\section*{Jahn--Teller response of an MX$_6$ centre from its site groups}

An octahedral MX$_6$ cluster, our model of a transition-metal impurity in a memory oxide, holds one electron in an $E_g$ level. How does its Jahn--Teller stabilisation energy respond if we (1) stretch the bonds, (2) move the electron to $T_{2g}$, (3) then make the axial ligands different from the equatorial ones, or (4) replace the octahedron by a cube? The proof of the theorem tells us which atoms can be pushed in which directions, and a force model supplies the sizes.

\subsection*{The theorem}

We use the Born--Oppenheimer separation, no spin--orbit coupling and real wave functions; reducibility is meant over the real numbers. A non-linear molecule with its centroid at the origin has a finite point group $G$. Its electronic level carries an irreducible representation (irrep) $\Gamma$ of dimension $d\ge2$.

To first order, a vibration adds a real symmetric matrix to the Hamiltonian of the level. Such matrices span the symmetric square $[\Gamma^2]=\mathbf 1\oplus W$, where $\mathbf 1$ is totally symmetric and $W$ is the traceless part. The eigenspaces of an invariant symmetric matrix are invariant, so $W$ does not contain $\mathbf 1$.

\textbf{Theorem.} $W$ shares an irrep with the vibrations.

Symmetry therefore allows linear coupling to a mode that is not totally symmetric. If its coefficient is non-zero, the traceless matrix has a negative eigenvalue and distortion lowers the energy.

\paragraph{Induction.} An orbit is a set of symmetry-equivalent atoms, and its site group $S$ is the subgroup fixing one of them. Since $G$ carries that atom's displacements to all the others, the orbit's displacements span the representation induced from $S$. Away from the origin, the atom has a radial direction, spanning $\mathbf 1$ of $S$, and a tangential plane $\tau$. Let $\langle\,,\rangle$ count independent linear maps that commute with the group. Frobenius reciprocity gives the numbers of radial and tangential couplings:
\begin{equation}\label{eq:count}
\begin{aligned}
N_r&=\langle W,\mathrm{Ind}_S^G\mathbf 1\rangle_G=\langle W,\mathbf 1\rangle_S,\\
N_t&=\langle W,\mathrm{Ind}_S^G\tau\rangle_G=\langle W,\tau\rangle_S .
\end{aligned}
\end{equation}

\paragraph{Choice of orbit.} Some orbit has at least three atoms. Otherwise the square of every operation would be a proper rotation fixing all atoms of a non-linear molecule, hence the identity. Then $G$ would be abelian with one-dimensional real irreps, contradicting $d\ge2$. Take such an orbit.

\paragraph{$\Gamma$ reducible on $S$.} The traceless part of the projector onto an $S$-invariant subspace is an $S$-invariant element of $W$, so $N_r>0$. It remains to remove translations and rotations. For atoms at $\mathbf r_a$ with $|\mathbf r_a|=R$, radial displacements $\mathbf u_a=\eta_a\mathbf r_a$ give, to first order,
\begin{equation}
\Delta\left(\tfrac12|\mathbf r_a-\mathbf r_b|^2\right)=(\eta_a+\eta_b)(R^2-\mathbf r_a\cdot\mathbf r_b).
\end{equation}
A rigid motion requires $\eta_a+\eta_b=0$ for every pair, which for three or more atoms forces all $\eta_a=0$. Every radial irrep thus survives among the vibrations.

\paragraph{$\Gamma$ irreducible on $S$.} The site group fixes a vector, so it is $C_n$ or $C_{nv}$, and irreducibility requires $d=2$ and $n\ge3$. An axis holds at most two atoms of an orbit, so $G$ has several such axes and is cubic or icosahedral. Icosahedral groups have no two-dimensional irrep, and a cubic $E$ level splits on $C_4$ and $C_{4v}$. Hence $G$ is cubic and $n=3$. On $C_3$ or $C_{3v}$ both $W$ and $\tau$ are $E$, so $N_t>0$. Translations and rotations of a cubic group span three-dimensional irreps, so removing them leaves the two-dimensional $W$ in place. This completes the proof.

\subsection*{Force model}

Write a $d$ orbital as $\mathbf n\cdot A\mathbf n$, with $\mathbf n$ a unit vector and $A$ real, symmetric and traceless, $\operatorname{tr}A^2=1$. A ligand at $r\mathbf n$ is taken to shift its energy by the angular-overlap expression
\begin{equation}
\varepsilon=\left(\frac Rr\right)^m\left\{\tfrac32e_\sigma(\mathbf n\cdot A\mathbf n)^2+2e_\pi\left[|A\mathbf n|^2-(\mathbf n\cdot A\mathbf n)^2\right]\right\}.
\end{equation}
At $r=R$ the force $\mathbf f=-\nabla\varepsilon$ on the ligand is
\begin{equation}\label{eq:force}
\mathbf f=\frac{m\varepsilon}{R}\mathbf n-\frac{1-\mathbf n\mathbf n^{T}}{R}\left[(6e_\sigma-8e_\pi)(\mathbf n\cdot A\mathbf n)A\mathbf n+4e_\pi A^2\mathbf n\right].
\end{equation}
The mean of $\mathbf f$ over an orthonormal basis of the level is totally symmetric and is assumed balanced in each reference geometry. Subtracting it leaves the Jahn--Teller force $\mathbf F_a$ on ligand $a$. We hold M fixed, keep linear coupling, omit mixing with other levels and charge $K|\mathbf u_a|^2/2$ per displacement. Minimising $\sum_a(K|\mathbf u_a|^2/2-\mathbf F_a\cdot\mathbf u_a)$ over displacements and states of the level gives
\begin{equation}\label{eq:ejt}
\mathbf u_a=\frac{\mathbf F_a}{K},\qquad E_{\rm JT}=\max_A\frac{1}{2K}\sum_a|\mathbf F_a|^2 .
\end{equation}
The assumed parameters are $R=2$~\AA, $e_\sigma=0.8$~eV, $e_\pi=0.2$~eV, $m=5$ and $K=10$~eV/\AA$^2$, so $\lambda=e_\pi/e_\sigma=0.25$. All numbers below are the model's.

\subsection*{Reference: $E_g$ in the octahedron}

The ligands lie on the axes $j=1,2,3$ ($x,y,z$), with site group $C_{4v}$; $B_1$ denotes $x^2-y^2$ for the site on $z$. Both $E_g$ and $W$ restrict to $A_1\oplus B_1$, while $\tau=E$, so Eq.~\eqref{eq:count} gives $(N_r,N_t)=(1,0)$.

The states are diagonal, $A_{jj}=\sqrt{2/3}\cos\theta_j$ with $\theta_j=\theta-2\pi j/3$. Equation~\eqref{eq:force} leads to an outward force $(me_\sigma/2R)\cos2\theta_j$ on both ligands of axis $j$. Since $\sum_j\cos^22\theta_j=3/2$, every $\theta$ gives
\begin{equation}
E_0=\frac{3m^2e_\sigma^2}{8KR^2}=150\ \text{meV}.
\end{equation}
For $d_{z^2}$ ($\theta=0$) the axial bonds lengthen by 0.100~\AA\ and the equatorial bonds shorten by half as much.

\subsection*{Change 1: stretch the bonds}

\emph{Reasoning.} Let all bonds grow by a fraction $\delta=1\,\%$ at fixed $K$ and fixed function $\varepsilon$. The counts are unchanged. Forces scale as $r^{-(m+1)}$ and enter squared, so to first order the energy falls by $2(m+1)\delta=12\,\%$.

\emph{Calculation.} Equation~\eqref{eq:ejt} gives
\begin{equation}
E_1=E_0(1+\delta)^{-2(m+1)},
\end{equation}
a fall of 11.3\,\%.

\subsection*{Change 2: move the electron to $T_{2g}$}

\emph{Reasoning.} On $C_{4v}$ this level splits into $B_2\oplus E$, so radial coupling survives. Now $W$ restricts to $A_1\oplus B_1\oplus B_2\oplus E$, giving $(N_r,N_t)=(1,1)$. The orbitals have nodes along the bonds, so $e_\pi$ replaces $e_\sigma$ and the energy should fall to a fraction of order $\lambda^2$.

\emph{Calculation.} Let $c_1,c_2,c_3$ be the normalised amplitudes of $d_{yz},d_{zx},d_{xy}$, so that $A_{12}=c_3/\sqrt2$ and cyclically. The ligand along the unit vector $\hat{\mathbf e}_j$ feels
\begin{equation}\label{eq:t2}
\mathbf F_j=\frac{e_\pi}{R}\Big[m\left(\tfrac13-c_j^2\right)\hat{\mathbf e}_j-2c_j\sum_{k\ne j}c_k\hat{\mathbf e}_k\Big],
\end{equation}
and its opposite partner feels $-\mathbf F_j$. With $P=c_1^2c_2^2+c_2^2c_3^2+c_3^2c_1^2\ge0$,
\begin{equation}
\sum_a|\mathbf F_a|^2=\frac{e_\pi^2}{R^2}\left[\tfrac43m^2-4(m^2-4)P\right].
\end{equation}
For $m>2$ the maximum is at $P=0$, a radial tetragonal distortion, and
\begin{equation}
E_2=\frac{2m^2e_\pi^2}{3KR^2}=\frac{16}{9}\lambda^2E_0 .
\end{equation}
For $d_{xy}$ the axial bonds shorten by 0.0333~\AA.

\subsection*{Change 3: make the axial ligands different}

\emph{Reasoning.} The group drops to $D_{4h}$. Keep the equatorial parameters and put the electron in the $E_g$ pair $(d_{yz},d_{zx})$. This level is irreducible on the axial site group $C_{4v}$, where $W=B_1\oplus B_2$. Both axial counts vanish, so these two atoms feel no Jahn--Teller force. The proof applies to the four equatorial atoms, on whose site group $C_{2v}$ the level splits. One of the two radial modes active in Change 2 has become totally symmetric, so the energy should fall below $E_2$ while keeping the scale set by $e_\pi$.

\emph{Calculation.} Set $c_3=0$ and $\mathbf F_3=0$. The mean over two states replaces $\tfrac13$ by $\tfrac12$ in Eq.~\eqref{eq:t2} for $j=1,2$. The sum of squared forces becomes $(e_\pi/R)^2[m^2-4(m^2-4)P]$, so for $m>2$
\begin{equation}
E_3=\frac{m^2e_\pi^2}{2KR^2}=\frac34E_2,
\end{equation}
whatever the axial parameters. For $d_{yz}$ the $y$ bonds lengthen and the $x$ bonds shorten by 0.0250~\AA.

\subsection*{Change 4: replace the octahedron by a cube}

\emph{Reasoning.} Return to the $E_g$ level of $O_h$, with eight ligands on the threefold axes and unchanged parameters. The level is irreducible on $C_{3v}$, so $(N_r,N_t)=(0,1)$ and the distortion is tangential. Tangential forces lack the factor $m$, and $\mathbf n\cdot A\mathbf n=\tfrac13\operatorname{tr}A=0$ removes $e_\sigma$. The energy should fall, with $E_4/E_0$ proportional to $\lambda^2/m^2$.

\emph{Calculation.} Equation~\eqref{eq:force} gives $\mathbf F=-(4e_\pi/R)(A^2-\tfrac13)\mathbf n$. Since $\operatorname{tr}A^4=\tfrac12$, we have $|(A^2-\tfrac13)\mathbf n|^2=\tfrac1{18}$ for each ligand, and
\begin{equation}
E_4=\frac{32e_\pi^2}{9KR^2}=\frac{256}{27}\frac{\lambda^2}{m^2}E_0 .
\end{equation}
For $d_{z^2}$ the cube flattens along $z$, each ligand moving by 0.00943~\AA. At $e_\pi=0$ this energy vanishes although $N_t=1$: the theorem allows a coupling and leaves its size to the forces.

\subsection*{Answer}

All four changes reduce the stabilisation energy.

The $T_{2g}$ energy climbs back to $E_0$ only at $\lambda=3/4$, well above the assumed 0.25, as the plot of the five energies against $e_\pi$ shows for fixed $e_\sigma=0.8$~eV, $m=5$, $R$ and $K$. On the logarithmic axes $E_2$, $E_3$ and $E_4$ are parallel lines, each proportional to $e_\pi^2$, so their order does not depend on $e_\pi$. The reference $E_0$ and the stretched $E_1$ involve only $e_\sigma$ and stay flat.

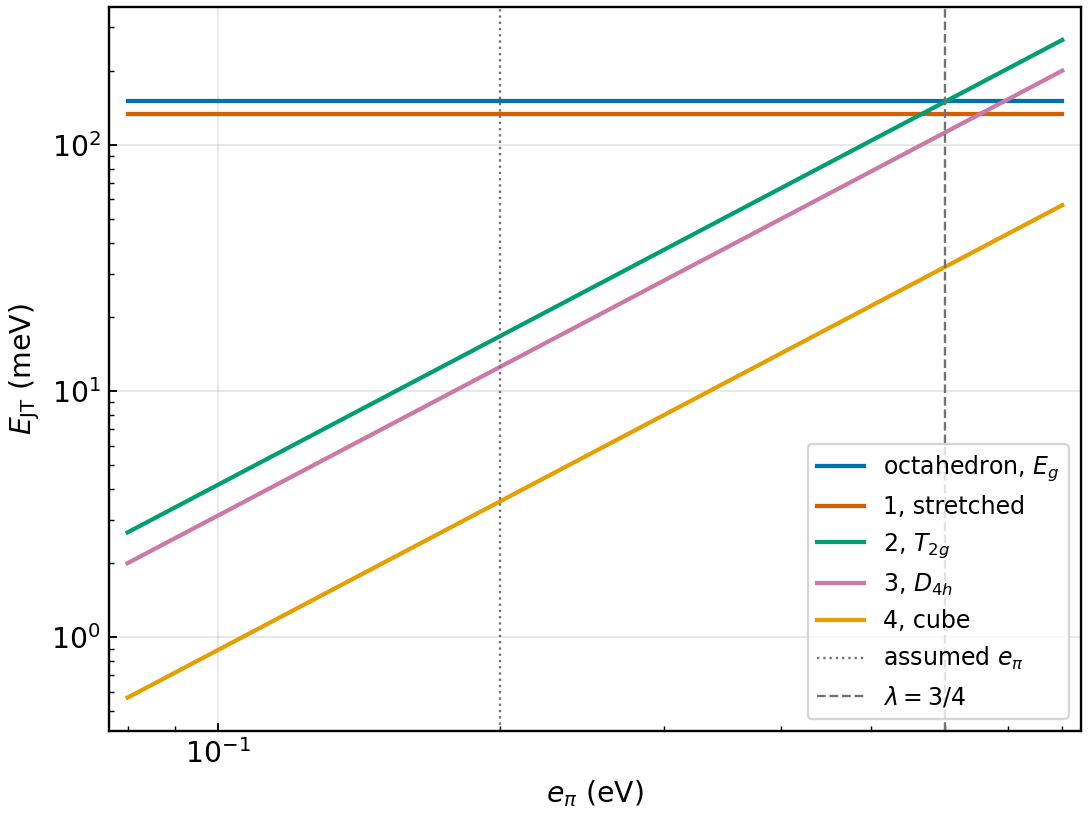

\begin{center}
\begin{tabular}{lccc}
Case & $(N_r,N_t)$ & $E_{\rm JT}$ (meV) & $E_{\rm JT}/E_0$\\
\hline
Octahedron, $E_g$ & $(1,0)$ & 150 & 1\\
1: stretched & $(1,0)$ & 133 & 0.887\\
2: $T_{2g}$ & $(1,1)$ & 16.7 & 0.111\\
3: $D_{4h}$, $E_g$ & axial $(0,0)$, equatorial $(1,1)$ & 12.5 & 0.0833\\
4: cube, $E_g$ & $(0,1)$ & 3.56 & 0.0237\\
\end{tabular}
\end{center}